# Heat conduction by vibrations in a disordered alloy: the Allen–Feldman mode diffusivity

## The result and its conventions

Amorphous Si$_{1-x}$Ge$_x$ is modelled as a fixed network of atoms with harmonic forces, on which the Si and Ge masses are distributed at random. In such a solid each vibrational mode $i$ of angular frequency $\omega_i$ has a diffusivity $D_i$, and the thermal conductivity is

$$\kappa=\frac1V\sum_i C_iD_i,\qquad D_i=\frac{\pi V^2}{3\hbar^2\omega_i^2}\sum_{j\ne i}|\mathbf S_{ij}|^2\,\delta(\omega_i-\omega_j).$$

Here $V$ is the volume and $C_i=\hbar\omega_i\,\partial n_i/\partial T$ is the heat capacity of the mode, with $n_i=1/(e^{\hbar\omega_i/k_BT}-1)$. The heat-current density operator is $\mathbf S=\sum_{ij}\mathbf S_{ij}a_i^\dagger a_j$ plus terms in $aa$ and $a^\dagger a^\dagger$, and $|\mathbf S_{ij}|^2$ is summed over its three Cartesian components.

The remaining conventions are these.

- $u$ and $p$ are the mass-weighted displacements and momenta, and $\Phi$ is the dynamical matrix, so that $\dot u=p$ and $\dot p=-\Phi u$.
- The modes $e_i$ are real and orthonormal, with $\Phi e_i=\omega_i^2e_i$. The outermost atoms are tied to fixed walls, so that all $\omega_i>0$. No two frequencies coincide.
- $Z$ is the diagonal matrix of the equilibrium coordinates $z_n$ of the atoms along the direction of transport, and $Z_{ij}=e_i^TZe_j$.
- The delta function has a small width $\eta$. The limit $V\to\infty$ is taken first, then $\eta\to0$.

## Route 1: Kubo formula

**Step 1: the heat current.** Assign to each coordinate the energy $h_n=\tfrac12p_n^2+\tfrac12u_n(\Phi u)_n$. The current is the rate of change of the energy moment, $VS_z=\frac{d}{dt}\sum_nz_nh_n$. Inserting the equations of motion gives

$$VS_z=\tfrac12\,p^T[\Phi,Z]\,u .$$

The matrix $[\Phi,Z]$ is real and antisymmetric. Its diagonal vanishes, so the order of $p$ and $u$ does not matter.

**Step 2: its matrix elements.** Insert

$$u=\sum_ie_i\sqrt{\frac{\hbar}{2\omega_i}}\,(a_i+a_i^\dagger),\qquad p=-i\sum_ie_i\sqrt{\frac{\hbar\omega_i}{2}}\,(a_i-a_i^\dagger).$$

With $A_{ij}=e_i^T[\Phi,Z]e_j$, collecting the terms in $a_i^\dagger a_j$ yields

$$VS^z_{ij}=\frac{i\hbar}{4}\,\frac{\omega_i+\omega_j}{\sqrt{\omega_i\omega_j}}\,A_{ij}.$$

Since $A_{ii}=0$, a single mode carries no mean current. Heat flows through pairs of different modes.

**Step 3: the thermal average.** For a weak, slowly varying temperature gradient the Kubo formula reads, with $\beta=1/k_BT$,

$$\kappa_{zz}=\frac VT\int_0^\beta d\lambda\int_0^\infty dt\,\langle S_z(-i\hbar\lambda)\,S_z(t)\rangle .$$

The Hamiltonian is harmonic, so $a_i^\dagger(t)=e^{i\omega_it}a_i^\dagger$, and Wick's theorem gives the weight $n_i(n_j+1)$ for the pair $i\neq j$. The integral over $\lambda$ then gives

$$n_i(n_j+1)\int_0^\beta e^{\hbar\lambda(\omega_i-\omega_j)}d\lambda=\frac{n_j-n_i}{\hbar(\omega_i-\omega_j)} .$$

This factor is symmetric in $i$ and $j$. The part of the time integral that is odd in $\omega_i-\omega_j$ therefore cancels in the double sum, and the even part is $\int_0^\infty\cos[(\omega_i-\omega_j)t]\,dt=\pi\delta(\omega_i-\omega_j)$. The terms in $aa$ and $a^\dagger a^\dagger$ lead to $\delta(\omega_i+\omega_j)$, which is zero for positive frequencies.

**Step 4: the heat capacity appears.** At equal frequencies the thermal factor becomes a derivative, and the definition of $C_i$ converts it:

$$\frac{n_j-n_i}{\hbar(\omega_i-\omega_j)}\to-\frac1\hbar\frac{\partial n_i}{\partial\omega_i}=\frac{T\,C_i}{\hbar^2\omega_i^2}.$$

Hence

$$\kappa_{zz}=\frac1V\sum_iC_i\,\frac{\pi V^2}{\hbar^2\omega_i^2}\sum_{j\ne i}|S^z_{ij}|^2\delta(\omega_i-\omega_j).$$

The amorphous solid is isotropic on the large scale, so $\kappa$ is the mean of the three diagonal components. This mean supplies the factor $1/3$ and the stated result.

## Route 2: spreading of vibrational energy

This route follows a packet of classical waves and measures how fast its energy spreads. It uses neither the Kubo formula nor a current correlation.

**Step 1: an amplitude whose square is energy.** Let $\Omega=\sqrt\Phi$ be the positive square root, and define

$$\psi=\frac{\Omega u+ip}{\sqrt2}.$$

The equations of motion become $\dot\psi=-i\Omega\psi$, and the total energy is $\psi^\dagger\psi$. Take $|\psi_n|^2$ as the energy at coordinate $n$. The energy moment $\psi^\dagger Z\psi$ then changes at the rate $\psi^\dagger v^z\psi$, with the velocity matrix

$$v^z=i[\Omega,Z],\qquad v^z_{ij}=i(\omega_i-\omega_j)Z_{ij}.$$

**Step 2: displacement of the energy.** Let $Z(t)=e^{i\Omega t}Ze^{-i\Omega t}$. For mode $i$ define

$$M_i(t)=e_i^T[Z(t)-Z]^2e_i=\sum_{j\ne i}|v^z_{ij}|^2\,\frac{4\sin^2[(\omega_i-\omega_j)t/2]}{(\omega_i-\omega_j)^2}.$$

To see that $M_i$ describes real packets, take normalised packets from a narrow frequency band that together fill the solid evenly, $\sum\psi\psi^\dagger=f(\Omega)$. The mean of $\psi^\dagger[Z(t)-Z]^2\psi$ over the packets is then the mean of $M_i$ over the band, with weight $f(\omega_i)$. For a packet that starts around $z_0$ with root-mean-square width $b$, the triangle inequality shows that the root-mean-square distances computed with $Z(t)-Z$ and with $Z(t)-z_0$ differ by at most $b$. This bounded difference does not alter a linear growth of the mean square.

**Step 3: linear growth.** As a function of $\omega_i-\omega_j$, the last factor in $M_i$ has area $2\pi t$ and a width that shrinks as $1/t$. At long times, but before the energy reaches the walls, it acts as $2\pi t\,\delta(\omega_i-\omega_j)$. The diffusion equation gives a mean-square displacement $2Dt$ along one axis, so

$$D^z_i=\lim_{t\to\infty}\frac{M_i(t)}{2t}=\pi\sum_{j\ne i}|v^z_{ij}|^2\,\delta(\omega_i-\omega_j).$$

**Step 4: from diffusion to conductivity.** Let the temperature vary slowly along $z$. Each mode contributes an energy density whose gradient is $(C_i/V)\,dT/dz$. By Fick's law the energy flux is

$$J_z=-\frac1V\sum_iC_iD^z_i\,\frac{dT}{dz},$$

which is Fourier's law with $\kappa_{zz}=\frac1V\sum_iC_iD_i^z$.

**Step 5: the same matrix elements.** In the mode basis $\psi_i=\sqrt{\hbar\omega_i}\,a_i$ after quantisation. The rate $\psi^\dagger v^z\psi$ is therefore $\sum_{ij}\hbar\sqrt{\omega_i\omega_j}\,v^z_{ij}a_i^\dagger a_j$, and at equal frequencies

$$VS^z_{ij}=\hbar\omega_i\,v^z_{ij}.$$

Averaging over three directions gives

$$D_i=\frac\pi3\sum_{j\ne i}|\mathbf v_{ij}|^2\delta(\omega_i-\omega_j)=\frac{\pi V^2}{3\hbar^2\omega_i^2}\sum_{j\ne i}|\mathbf S_{ij}|^2\delta(\omega_i-\omega_j).$$

Route 1 contains the same relation: $[\Phi,Z]=\Omega[\Omega,Z]+[\Omega,Z]\Omega$ implies $v^z_{ij}=iA_{ij}/(\omega_i+\omega_j)$, and its $VS^z_{ij}$ reduces to $i\hbar A_{ij}/2=\hbar\omega_iv^z_{ij}$ at equal frequencies.

## Three kinds of mode

**Propagons** are modes close to plane waves. Assume one sound velocity $v$ for all three polarisations, a volume $V_0$ per atom and independent masses $m_n=\bar m(1+\epsilon_n)$. The variance of $\epsilon_n$ is

$$\Gamma=\frac{x(1-x)(m_{\rm Ge}-m_{\rm Si})^2}{\bar m^2},\qquad \bar m=(1-x)m_{\rm Si}+x\,m_{\rm Ge}.$$

To first order, mass disorder changes $\Omega$ between states of equal frequency by $-\omega\epsilon/2$. The golden rule, summed over final directions and polarisations, gives

$$\frac1\tau=2\pi\,\frac{\omega^2}{4}\,\Gamma\,\frac{V_0\omega^2}{2\pi^2v^3}=\frac{\Gamma V_0\omega^4}{4\pi v^3}.$$

The scattered directions are isotropic, so the velocity correlation along one axis is $(v^2/3)e^{-t/\tau}$. Its time integral is the diffusivity. With $\ell=v\tau$,

$$D=\frac{v\ell}3=\frac{4\pi v^5}{3\Gamma V_0\,\omega^4}.$$

**Diffusons** lie beyond the Ioffe–Regel limit, taken here as $\ell=2\pi v/\omega$. The propagon formula puts this limit at

$$\omega_{\rm IR}=v\left(\frac{2}{\Gamma V_0}\right)^{1/3}.$$

For these modes, let $w_i^2=\sum_j|\mathbf v_{ij}|^2$, and take as a premise that this weight is spread evenly over a frequency window of full width $W$ around $\omega_i$. The general formula then gives

$$D_i=\frac{\pi w_i^2}{3W}.$$

If $w_i^2$ and $W$ vary slowly with frequency, so does $D_i$. The factor $\omega^{-4}$ has gone, because no plane-wave lifetime enters.

**Locons** are localised: the variance $\xi_i^2=\sum_{j\ne i}|Z_{ij}|^2$ of their position stays finite as $V\to\infty$. Because $|v^z_{ij}|^2=(\omega_i-\omega_j)^2|Z_{ij}|^2$ and $\sin^2\le1$, Route 2 gives $M_i(t)\le4\xi_i^2$ at all times. Hence

$$\frac{M_i(t)}{2t}\le\frac{2\xi_i^2}{t}\to0,$$

and $D_i$ vanishes in the large solid.

## Worked example

Take $x=0.3$, with masses 28.085 amu for Si and 72.630 amu for Ge. The model uses an assumed sound velocity of 5000 m/s and an assumed atomic volume of 0.02 nm³, both independent of $x$. The disorder parameter is $\Gamma=0.243$.

| Frequency (THz) | Wavelength (nm) | Mean free path (nm) | Diffusivity (cm²/s) |
|---|---|---|---|
| 1 | 5.00 | 1040 | 17.3 |
| 2 | 2.50 | 64.9 | 1.08 |
| 4 | 1.25 | 4.06 | 0.0676 |

The Ioffe–Regel limit of the model lies at 5.92 THz, above all three rows. There the propagon formula gives a diffusivity of 0.0141 cm²/s.

Mean free path and wavelength are plotted against frequency for $x=0.3$, with the sound velocity held at 5000 m/s and the atomic volume at 0.02 nm³. The mean free path falls much more steeply than the wavelength, and the two curves cross at the Ioffe–Regel limit. To the right of the crossing lie the diffusons, and the curve for $\ell$ there only extrapolates the propagon formula.

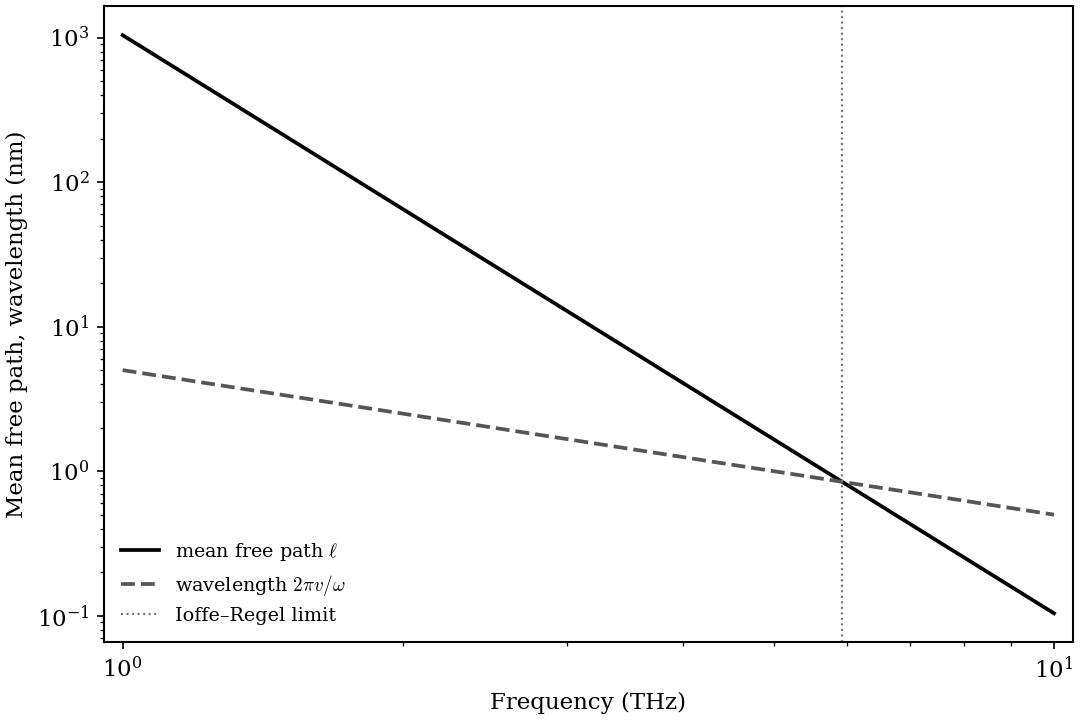

The propagon share of $\kappa$ follows from the mode density $3\omega^2/(2\pi^2v^3)$ per unit volume. The powers of $\omega$ combine so that the integral is elementary:

$$\kappa_{\rm prop}=\frac{2\hbar v^2}{\pi\Gamma V_0T}\,\big[n(\omega_{\min})-n(\omega_{\rm IR})\big].$$

With an assumed lower cut-off at 1 THz and a temperature of 300 K, this is 5.92 W/(m K). As $\omega_{\min}\to0$ the result diverges, so a finite propagon conductivity in this model requires a lower cut-off or another scattering process.

Composition enters the propagon diffusivity through $\Gamma$. Setting $d\Gamma/dx=0$ gives $x=m_{\rm Si}/(m_{\rm Si}+m_{\rm Ge})=0.279$, where $\Gamma$ is largest and the propagon diffusivity at fixed frequency is smallest.

## What each route assumes

**Both routes** assume harmonic forces, large-scale isotropy and a solid large enough that the mode spacing is far below the width $\eta$ or $1/t$. Neither assumes plane waves or weak disorder; those premises enter with the propagon formula.

**Route 1** assumes linear response to a weak temperature gradient, an equilibrium state with Bose–Einstein occupations, and the local energy $h_n$. It delivers $\kappa$ first, and $D_i$ is read off as the factor of $C_i/V$.

**Route 2** assumes that energy in a narrow band obeys a diffusion equation at long times, that the packets represent the modes of the band evenly, and that each region has a local temperature. It uses the local energy $|\psi_n|^2$. It delivers $D_i$ first from classical wave motion; quantum statistics enter through $C_i$, and quantisation serves to express the velocity matrix through $\mathbf S_{ij}$.